# Migdal estimate of the phonon vertex correction

In a three-dimensional degenerate electron gas with electron–phonon coupling constant $\lambda$, the first phonon correction to the vertex function is at most of order $\lambda\omega_D/E_F$ when the momentum transfer $q$ is of the order of the Fermi momentum $k_F$, below $2k_F$ and not close to it. For $\omega_D\ll E_F$ it is of order $\lambda$ when $v_Fq\ll\omega\lesssim\omega_D$ and the electron lies within about $\omega_D$ of the Fermi level, as the Ward identity requires. Here $\omega$ is the frequency transfer, $\omega_D$ the Debye frequency, $E_F$ the Fermi energy and $v_F$ the Fermi velocity.

## Model and conventions

We set $\hbar=1$. Electrons at zero temperature fill a three-dimensional parabolic band, $\xi_k=k^2/2m-E_F$, with $E_F=k_F^2/2m=v_Fk_F/2$. The density of states per spin and volume at the Fermi level is $N_0=mk_F/2\pi^2$. All frequencies lie on the imaginary axis. A plane wave is $e^{i\mathbf k\cdot\mathbf r-i\varepsilon\tau}$, with $\tau$ the imaginary time, and the free propagator is $G(\mathbf k,i\varepsilon)=1/(i\varepsilon-\xi_k)$.

The electrons couple with a momentum-independent matrix element $g$ to one dispersionless phonon branch, whose frequency is set equal to $\omega_D$. The phonon-mediated interaction is

$$W_{\rm ph}(i\omega)=-\frac{\lambda}{N_0}\,\frac{\omega_D^2}{\omega^2+\omega_D^2},\qquad \lambda=\frac{2g^2N_0}{\omega_D}.\tag{1}$$

Hedin's vertex function is $\Gamma=1+\delta\Sigma/\delta U$, where $U$ is the total potential energy of an electron, external plus Hartree. Inserting the self-energy $\Sigma=iGW_{\rm ph}$, holding $W_{\rm ph}$ fixed and using $\delta G=G\,\delta U\,G$ gives the first correction $\Gamma^{(1)}=iW_{\rm ph}GG$. On the imaginary axis the factor $i$ is replaced by $-1$, so that $\Sigma=-GW_{\rm ph}$ and

$$\Gamma^{(1)}(\varepsilon;q,\omega)=-\int\frac{d\varepsilon'}{2\pi}\,W_{\rm ph}(i\varepsilon-i\varepsilon')\int\frac{d^3k}{(2\pi)^3}\,G(\mathbf k+\mathbf q,i\varepsilon'+i\omega)\,G(\mathbf k,i\varepsilon').\tag{2}$$

The electron enters with frequency $\varepsilon$ and leaves with $\varepsilon+\omega$, where $\omega\ge0$. Its momentum does not appear, because $W_{\rm ph}$ is independent of momentum. We abbreviate

$$\eta=\frac{\omega_D}{E_F},\qquad y=\frac{q}{2k_F},\qquad \theta_1=\arctan\frac{\varepsilon}{\omega_D},\qquad \theta_2=\arctan\frac{\varepsilon+\omega}{\omega_D}.\tag{3}$$

Then $v_Fq=4yE_F$ and $0\le\theta_2-\theta_1\le\min(\omega/\omega_D,\pi)$. The limit $\eta\to0$ means raising $E_F$ at fixed $\lambda$, $\omega_D$, $\varepsilon$ and $\omega$.

## Statement

**A. Bound.** For $0<q<2k_F$ and any $\varepsilon$, $\omega\ge0$ and $\eta$,

$$|\Gamma^{(1)}|\le\lambda\left[\frac{2\min(\omega,\pi\omega_D)}{v_Fq}+\frac{\pi\eta}{4}\,\frac{\operatorname{artanh}y}{y}\right].\tag{4}$$

Averaged over the momentum transfers between all pairs of points on the Fermi sphere,

$$\overline{|\Gamma^{(1)}|}\le\pi\left(1+\tfrac12\ln2\right)\lambda\,\frac{\omega_D}{E_F}.\tag{5}$$

**B. Crossover.** For $\eta\to0$ at fixed $v_Fq$ and $\omega>0$,

$$\Gamma^{(1)}\to\lambda\,\omega_D\,(\theta_2-\theta_1)\,\frac{\arctan(v_Fq/\omega)}{v_Fq}.\tag{6}$$

The two limiting forms of this expression are

$$\Gamma^{(1)}\simeq\begin{cases}\lambda\,(\theta_2-\theta_1)\,\dfrac{\omega_D}{\omega}, & v_Fq\ll\omega,\\[2ex] \dfrac{\pi}{2}\,\lambda\,(\theta_2-\theta_1)\,\dfrac{\omega_D}{v_Fq}, & v_Fq\gg\omega.\end{cases}\tag{7}$$

The first tends to $\lambda$ for $|\varepsilon|,\omega\ll\omega_D$. The second does not exceed $\pi^2\lambda\omega_D/2v_Fq$.

**C. Migdal regime.** For $\eta\to0$ at fixed $y$, with $0<y<1$,

$$\frac{\Gamma^{(1)}}{\lambda\eta}\to\frac{1}{4y}\left[\frac{\pi}{2}(\theta_2-\theta_1)+i(\theta_1+\theta_2)\operatorname{artanh}y\right].\tag{8}$$

**D. Ward identity.** At $q=0$, for $\omega>0$ and any $\eta$,

$$i\omega\,\Gamma^{(1)}(\varepsilon;0,\omega)=\Sigma(i\varepsilon)-\Sigma(i\varepsilon+i\omega).\tag{9}$$

**E. Mass ratio.** If $\omega_D$ is the Debye frequency of a jellium of ions with valence $Z$ and mass $M$, screened by the electrons in the Thomas–Fermi approximation, then

$$\eta=\frac{2^{4/3}}{\sqrt3}\,Z^{1/6}\sqrt{\frac mM}.\tag{10}$$

By (7), the condition $v_Fq\gg\omega$ makes the correction small compared with $\lambda$. For $\omega\sim\omega_D$ and $|\varepsilon|\lesssim\omega_D$ its order is then $\lambda\omega_D/v_Fq$, which comes down to $\lambda\omega_D/E_F\sim\lambda\sqrt{m/M}$ when $q$ reaches $k_F$.

The limits $q\to0$ and $\omega\to0$ do not commute. At $\varepsilon=0$ and for $\eta\to0$, taking $q\to0$ first gives $\lambda$. Taking $\omega\to0$ first gives, by (4), a modulus of at most $\pi\lambda\eta/4$.

## First derivation: the diagram in real space

This route evaluates the momentum integral in (2) in closed form for the parabolic band and then estimates the remaining frequency integral.

### The momentum integral

Write the propagator as $G=-2m/(k^2+p^2)$, where $p(\varepsilon)^2=-2m(E_F+i\varepsilon)$ and the root with $\operatorname{Re}p>0$ is taken. The Fourier transform of $1/(k^2+p^2)$ is $e^{-pr}/4\pi r$, so

$$G(r,i\varepsilon)=-\frac{m}{2\pi r}\,e^{-p(\varepsilon)r}.\tag{11}$$

Let $p_1=p(\varepsilon')$, $p_2=p(\varepsilon'+\omega)$ and $s=p_1+p_2$. By the convolution theorem, the momentum integral $J$ in (2) is the Fourier transform of the product of two functions (11). The factor $1/r^2$ of the product cancels the $r^2$ of the volume element, and the angular integration gives $4\pi\sin(qr)/qr$. Hence

$$J=\frac{m^2}{\pi q}\int_0^\infty e^{-sr}\,\frac{\sin qr}{r}\,dr=\frac{m^2}{\pi q}\arctan\frac qs.\tag{12}$$

The last step holds because the radial integral vanishes at $q=0$ and has the $q$-derivative $s/(s^2+q^2)$. Since $\operatorname{Re}s>0$, the argument $z=q/s$ lies in the right half-plane, and the arctangent is the principal branch.

The prefactor can be written $m^2/\pi q=2\pi N_0/v_Fq$. Inserting (1) and (12) in (2) leaves a single integral,

$$\Gamma^{(1)}=\frac{\lambda\omega_D}{v_Fq}\int_{-\infty}^{\infty}d\varepsilon'\,L(\varepsilon')\arctan\frac qs,\qquad L(\varepsilon')=\frac{\omega_D}{(\varepsilon-\varepsilon')^2+\omega_D^2}.\tag{13}$$

The range of integration has three parts. In the *window* $-\omega<\varepsilon'<0$ the two electron frequencies have opposite signs. In the two *outer ranges* they have the same sign. The weights of the three parts are

$$\int_{-\infty}^{-\omega}L\,d\varepsilon'=\frac\pi2-\theta_2,\qquad\int_{-\omega}^{0}L\,d\varepsilon'=\theta_2-\theta_1,\qquad\int_0^\infty L\,d\varepsilon'=\frac\pi2+\theta_1,\tag{14}$$

and they add up to $\pi$.

### The bound

Define real numbers $a$ and $b$ by $a+ib=\sqrt{1+i|\varepsilon|/E_F}$. They satisfy $a^2-b^2=1$, with $a\ge1$ and $b\ge0$, and

$$p(\varepsilon)=k_F\,(b-ia\operatorname{sgn}\varepsilon).\tag{15}$$

In the outer ranges the imaginary parts of $p_1$ and $p_2$ add. Therefore $|s|\ge2k_F$ and $|z|\le y<1$. The power series of $\arctan$ and $\operatorname{artanh}$ have coefficients of equal modulus, so

$$|\arctan z|\le\operatorname{artanh}|z|\le\operatorname{artanh}y.$$

In the window the imaginary parts subtract, and $s=k_F[(b_1+b_2)+i(a_1-a_2)]$. From $a_1^2-a_2^2=b_1^2-b_2^2$ it follows that

$$\frac{|a_1-a_2|}{b_1+b_2}=\frac{|b_1-b_2|}{a_1+a_2}<1,$$

so $|\arg z|<\pi/4$. Write $\arctan z=\int_0^z dw/(1+w^2)$ along the ray from $0$ to $z$. On this ray $\operatorname{Re}w^2\ge0$, and thus $|1+w^2|^2\ge1+\rho^4$ with $\rho=|w|$. It follows that

$$|\arctan z|\le\int_0^\infty\frac{d\rho}{\sqrt{1+\rho^4}}<\int_0^1d\rho+\int_1^\infty\frac{d\rho}{\rho^2}=2.$$

The window has weight $\theta_2-\theta_1$, and the outer ranges together have weight at most $\pi$. Equation (13) therefore gives

$$|\Gamma^{(1)}|\le\frac{\lambda\omega_D}{v_Fq}\,\bigl[2(\theta_2-\theta_1)+\pi\operatorname{artanh}y\bigr].$$

Using $\theta_2-\theta_1\le\min(\omega/\omega_D,\pi)$ in the first term and $v_Fq=4yE_F$ in the second yields (4).

Two points on the Fermi sphere separated by an angle $\chi$ have $y=\sin(\chi/2)$. The uniform measure $\tfrac12\sin\chi\,d\chi$ is then $2y\,dy$ on $0<y<1$. The first term of (4) is at most $\pi\lambda\eta/2y$, and its average is $\pi\lambda\eta$. With $\int_0^1\operatorname{artanh}y\,dy=\ln2$, the second term averages to $(\pi/2)\lambda\eta\ln2$. The sum is (5).

For $\omega<4E_F$, the pairs with $v_Fq<\omega$ make up the fraction $(\omega/4E_F)^2$ of all pairs. This small weight is why a correction of order $\lambda$ at small $q$ is compatible with (5).

### The two limits

Expanding (15) at fixed $\varepsilon$ gives

$$v_F\,p(\varepsilon)=-2iE_F\operatorname{sgn}\varepsilon+|\varepsilon|+O(\varepsilon^2/E_F).\tag{16}$$

In the window the terms proportional to $E_F$ cancel, and $v_Fs\to(\varepsilon'+\omega)+|\varepsilon'|=\omega$. In the outer ranges they add, and $s/2k_F\to-i\operatorname{sgn}\varepsilon'$. The arctangent in (13) is bounded by the estimates above and $L$ is integrable. By the dominated convergence theorem, the limit $\eta\to0$ may be taken under the integral.

At fixed $v_Fq$ we have $y\to0$, so the outer ranges drop out. In the window the arctangent tends to the constant $\arctan(v_Fq/\omega)$. Multiplying by the weight $\theta_2-\theta_1$ gives (6). The forms (7) follow from $\arctan x\simeq x$ for small $x$ and $\arctan x\to\pi/2$ for large $x$.

At fixed $y$, the argument $z$ in the window grows without bound inside the sector $|\arg z|<\pi/4$, so the arctangent tends to $\pi/2$. In the outer ranges $z\to iy\operatorname{sgn}\varepsilon'$, and the arctangent tends to $i\operatorname{sgn}\varepsilon'\operatorname{artanh}y$. By (14), the upper outer weight minus the lower one is $\theta_1+\theta_2$. The prefactor in (13) equals $\lambda\eta/4y$, and (8) follows.

### The Ward identity

At $q=0$, equation (12) becomes $J=m^2/\pi s$. The definition of $p$ gives $p_1^2-p_2^2=2im\omega$, so

$$i\omega J=\frac{m}{2\pi}\,(p_1-p_2).$$

For small $r$, the propagator (11) is $-m/2\pi r+mp/2\pi+O(r)$. The first term is independent of frequency. It contributes a constant to $\Sigma$, which is absorbed in the chemical potential and cancels in differences. Thus $i\omega J$ is the limit of $G(r,i\varepsilon')-G(r,i\varepsilon'+i\omega)$ as $r\to0$. Multiplying by $-W_{\rm ph}(i\varepsilon-i\varepsilon')$ and integrating over $\varepsilon'/2\pi$ turns the two terms into $\Sigma(i\varepsilon)$ and $\Sigma(i\varepsilon+i\omega)$, which proves (9).

## Second derivation: the phase along a trajectory

This route does not use the integral (2). It solves the equation of motion of an electron in the potential $U$, builds the self-energy from the solution, and reads off $\delta\Sigma/\delta U$.

### The unperturbed self-energy

Divide the Fermi sphere into small patches, each with a velocity $\mathbf v$ of modulus $v_F$. Within a patch, measure the momentum $\mathbf k$ from its centre and take $\xi=\mathbf v\cdot\mathbf k$. Let $\xi$ run over all real values with the constant density of states $N_0$. Angular brackets denote the average over the directions of $\mathbf v$.

For $\tau>0$, an empty level ($\xi>0$) contributes $-e^{-\xi\tau}$ to the propagator. For $\tau<0$, a filled level ($\xi<0$) contributes $+e^{-\xi\tau}$. Integration over $\xi$ gives, for both signs of $\tau$, the propagator between coincident positions,

$$G_{\rm loc}(\tau)=-\frac{N_0}{\tau}.\tag{17}$$

In space and time the interaction (1) is

$$W_{\rm ph}(\mathbf r,\tau)=-\frac{\lambda\omega_D}{2N_0}\,e^{-\omega_D|\tau|}\,\delta(\mathbf r).$$

The self-energy $-GW_{\rm ph}$ is therefore local in space, and all patches contribute to it through (17). Its time dependence is $\Sigma(\tau)=-\lambda\omega_De^{-\omega_D|\tau|}/2\tau$. Taking the principal value at $\tau=0$, the Fourier transform is

$$\Sigma(i\varepsilon)=-i\lambda\omega_D\int_0^\infty e^{-\omega_D\tau}\,\frac{\sin\varepsilon\tau}{\tau}\,d\tau=-i\lambda\omega_D\arctan\frac{\varepsilon}{\omega_D}.\tag{18}$$

Two properties of (18) set the two scales of the result. Its slope at the origin is $-\partial\Sigma/\partial(i\varepsilon)=\lambda$, and its total variation along the imaginary axis is $\pi\lambda\omega_D$.

### The propagator in the potential

Apply the potential $U(x)=U_0e^{i\mathbf q\cdot\mathbf r-i\omega\tau}$, where $x=(\mathbf r,\tau)$ and $\omega>0$. For $q\ll k_F$ we take it to leave each electron in its patch. The propagator of a patch then obeys

$$\bigl[-\partial_\tau+i\mathbf v\cdot\nabla-U(x)\bigr]\,G_{\mathbf v}(x,x')=\delta(x-x').\tag{19}$$

This equation is of first order in the derivatives, so the potential can be removed by a factor at each end of the propagator. With $G^0_{\mathbf v}$ the solution for $U=0$, put

$$G_{\mathbf v}(x,x')=e^{\varphi_{\mathbf v}(x)}\,G^0_{\mathbf v}(x-x')\,e^{-\varphi_{\mathbf v}(x')}.$$

The two exponentials cancel on the delta function. Equation (19) is therefore satisfied if $(-\partial_\tau+i\mathbf v\cdot\nabla)\varphi_{\mathbf v}=U$. This is the imaginary-time equation for the phase that an electron accumulates along a straight trajectory. Its solution with the space and time dependence of $U$ is

$$\varphi_{\mathbf v}(x)=\frac{U(x)}{i\omega-\mathbf v\cdot\mathbf q}.\tag{20}$$

For $\omega>0$ this function is bounded, so $G_{\mathbf v}$ keeps the decay of $G^0_{\mathbf v}$ at large time differences.

### The vertex

Set $\mathbf r'=\mathbf r$ and sum over the patches. Each patch contributes its share of (17), multiplied by $e^{\varphi_{\mathbf v}(\mathbf r,\tau)-\varphi_{\mathbf v}(\mathbf r,\tau')}$. Multiplying by $-W_{\rm ph}$ and expanding to first order in $U_0$ gives

$$\delta\Sigma(\mathbf r;\tau,\tau')=\Sigma(\tau-\tau')\,U_0e^{i\mathbf q\cdot\mathbf r}\left(e^{-i\omega\tau}-e^{-i\omega\tau'}\right)\left\langle\frac{1}{i\omega-\mathbf v\cdot\mathbf q}\right\rangle.\tag{21}$$

The difference of the exponentials vanishes at $\tau=\tau'$ and cancels the pole of $\Sigma(\tau-\tau')$ there.

The vertex correction is the factor by which $\delta\Sigma$, acting on an incoming wave $e^{-i\varepsilon\tau'}$, differs from $U$ acting on the same wave:

$$\int d\tau'\,\delta\Sigma(\mathbf r;\tau,\tau')\,e^{-i\varepsilon\tau'}=\Gamma^{(1)}\,U(\mathbf r,\tau)\,e^{-i\varepsilon\tau}.$$

In the first term of (21), the self-energy acts on a wave of frequency $\varepsilon$ and gives $\Sigma(i\varepsilon)$. In the second it acts on a wave of frequency $\varepsilon+\omega$ and gives $\Sigma(i\varepsilon+i\omega)$. Hence

$$\Gamma^{(1)}=\bigl[\Sigma(i\varepsilon)-\Sigma(i\varepsilon+i\omega)\bigr]\left\langle\frac{1}{i\omega-\mathbf v\cdot\mathbf q}\right\rangle.\tag{22}$$

By (18), the square bracket equals $i\lambda\omega_D(\theta_2-\theta_1)$. In the average, let $u$ be the cosine of the angle between $\mathbf v$ and $\mathbf q$. The real part of the integrand is odd in $u$ and drops out, which leaves

$$\left\langle\frac{1}{i\omega-\mathbf v\cdot\mathbf q}\right\rangle=-\frac{i\omega}{2}\int_{-1}^{1}\frac{du}{\omega^2+v_F^2q^2u^2}=-i\,\frac{\arctan(v_Fq/\omega)}{v_Fq}.\tag{23}$$

The product of the two factors is (6).

Equation (22) shows the origin of both regimes. For $v_Fq\ll\omega$ the average is $1/i\omega$. The vertex correction is then a difference quotient of the self-energy, and at low frequency it equals the slope $\lambda$. For $v_Fq\gg\omega$ the average has modulus $\pi/2v_Fq$, while the self-energy difference cannot exceed $\pi\lambda\omega_D$. Therefore

$$|\Gamma^{(1)}|\le\frac{\pi^2}{2}\,\frac{\lambda\omega_D}{v_Fq}=\frac{\pi^2}{4}\,\frac{k_F}{q}\,\lambda\,\frac{\omega_D}{E_F}.$$

At a fixed small ratio $q/k_F$ this is the Migdal scaling $\lambda\omega_D/E_F$.

### The Ward identity

At $q=0$ the phase (20) is $U/i\omega$ on every patch. It is a time-dependent gauge transformation, and (22) reduces to (9).

For $q\ne0$, consider a perturbation that couples to a component $v_j$ of the velocity. It replaces $U$ by $v_jU$ in (19), and the same steps give the correction $\Lambda_j^{(1)}$ to the current vertex: it is (22) with a factor $v_j$ inside the average. In the following combination the denominator cancels:

$$i\omega\,\Gamma^{(1)}-\mathbf q\cdot\boldsymbol\Lambda^{(1)}=\Sigma(i\varepsilon)-\Sigma(i\varepsilon+i\omega).\tag{24}$$

This is the Ward identity at finite $q$. By (23), the density term $i\omega\Gamma^{(1)}$ supplies the fraction $(\omega/v_Fq)\arctan(v_Fq/\omega)$ of the right side. The fraction tends to one for $v_Fq\ll\omega$, which forces $\Gamma^{(1)}$ to be of order $\lambda$ at low frequency. It tends to zero for $v_Fq\gg\omega$, where the current term satisfies the identity and $\Gamma^{(1)}$ is small.

## The mass ratio

Both routes lead to the parameter $\eta$. To prove (10), let the electrons have density $n=k_F^3/3\pi^2$ and the ions density $n/Z$. In SI units, the plasma frequency of the ions and the Thomas–Fermi wave number are given by

$$\Omega_p^2=\frac{nZe^2}{\epsilon_0M},\qquad k_{\rm TF}^2=\frac{2N_0e^2}{\epsilon_0}.$$

Static screening divides $\Omega_p^2$ by $1+k_{\rm TF}^2/q^2$. At long wavelengths this gives sound with velocity $c_s=\Omega_p/k_{\rm TF}=v_F\sqrt{Zm/3M}$, the Bohm–Staver relation. The Debye model continues the linear dispersion up to $q_D=(6\pi^2n/Z)^{1/3}=(2/Z)^{1/3}k_F$. Dividing $\omega_D=c_sq_D$ by $E_F=v_Fk_F/2$ gives (10), whose numerical coefficient is 1.45.

## Numerical values

**A model of lead.** The compiled Debye temperature of Pb, 105 K (listed by Wikipedia), gives $\omega_D=$ 9.05 meV. The model has an assumed Fermi energy of 9 eV and an assumed coupling $\lambda=$ 1.5, and the results below are those of the model. Its small parameter is $\eta=$ 0.00101. With the free-electron mass and an ion mass of 207.2 amu, $\sqrt{m/M}=$ 0.00163, so $\eta$ is 0.62 times $\sqrt{m/M}$.

Take $\omega=\omega_D$ and $\varepsilon=-\omega/2$. The substitution $\varepsilon'\to-\omega-\varepsilon'$ then turns the integrand of (13) into its complex conjugate, so $\Gamma^{(1)}$ is real. The table compares the crossover formula with a numerical integration of (13).

| $v_Fq/\omega$ | $q/k_F$ | $\Gamma^{(1)}$ from (6) | $\Gamma^{(1)}$ from (13) |
|---|---|---|---|
| 0.1 | 5.03 × 10⁻⁵ | 1.386 | 1.386 |
| 1 | 5.03 × 10⁻⁴ | 1.092 | 1.092 |
| 10 | 0.00503 | 0.2046 | 0.2046 |
| 1990 | 1 | 0.001098 | 0.001101 |

The last two columns agree within 1 percent. In the first row the correction is 0.924 times $\lambda$. In the third row $v_Fq$ is 10 times $\omega$, yet the correction is still 136 times $\lambda\eta$. At $q=k_F$ it has fallen to 0.730 times $\lambda\eta$, below the bound (4) of 1.86 times $\lambda\eta$. The Fermi-surface average (5) is at most 0.00638.

The correction stays close to $\lambda$ for $v_Fq\ll\omega$ and then falls as $1/q$, reaching the Migdal order $\lambda\eta$ only when $q$ is comparable to $k_F$. The figure shows $\Gamma^{(1)}/\lambda$ against $v_Fq/\omega$ for the model of lead, with $\eta=$ 0.00101, $\omega=\omega_D$ and $\varepsilon=-\omega/2$. The integral (13) and the crossover formula (6) coincide on this scale, and both lie below the bound (4).

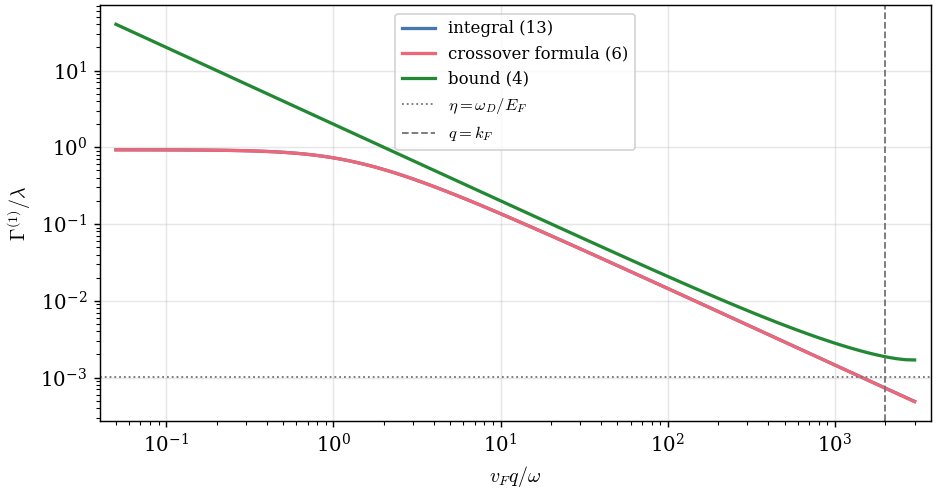

**A model of a degenerately doped semiconductor.** Take the same equations with the assumed values $E_F=$ 200 meV, $\omega_D=$ 50 meV and $\lambda=$ 0.2. The Fermi energy is now set by the doping, and (10) is not a premise. Here $\eta=$ 0.250. At $q=k_F$, with $\omega=\omega_D$ and $\varepsilon=-\omega/2$, equation (13) gives $\Gamma^{(1)}=$ 0.0400, against the bound 0.0931. Although the coupling is weaker, the correction is 36 times that of the lead model, because $\eta$ is larger.

## What each route assumes

**Common premises.** Both routes treat an isotropic three-dimensional Fermi sea at zero temperature and at imaginary frequencies. Both use the interaction (1), which is local in space and has a single phonon frequency. It is held fixed when $U$ is varied, and the Coulomb part of $W$ is not included. The propagators are free, so the statements concern the term of first order in $\lambda$.

**The first route** assumes that the band is parabolic at all energies. This gives the propagator (11) and makes the momentum integral converge without a cutoff. It assumes $q<2k_F$ in the estimate of the outer ranges, and the bound (4) grows logarithmically as $q\to2k_F$. Statements A and D need no condition on $\eta$, whereas B and C are limits for $\eta\to0$. Gauge invariance is not an input: the Ward identity comes out of the evaluated integral.

**The second route** assumes a linear dispersion of unlimited extent, a constant density of states, $\omega>0$, and a potential that keeps each electron in its patch, $q\ll k_F$. The Fermi energy does not enter these premises, which correspond to $\eta\to0$ at fixed $v_Fq$. The spherical shape of the Fermi surface enters through the average (23). The Ward identity is built into the phase solution, and the route gives statements B and D within its linear band, together with the current vertex.

**Where they differ.** The large-$q$ form in (7) equals the real part of (8), so the first route extends that result of the second to all $q<2k_F$. The second route misses the imaginary part of (8). At $\omega=0$ and $y\to0$ this part is $\Gamma^{(1)}=i\lambda\eta\theta_1/2$. It equals $-\partial\Sigma/\partial E_F$, computed from (18) with $\lambda\propto N_0\propto E_F^{1/2}$ at fixed $g$ and $\omega_D$. In this limit the missing term thus comes from the energy dependence of the density of states, which the second route sets to zero.

**The mass ratio** follows from neither route. Replacing $\omega_D/E_F$ by $\sqrt{m/M}$ rests on the further premise behind (10), that the same electrons set the Fermi energy and screen the motion of the ions.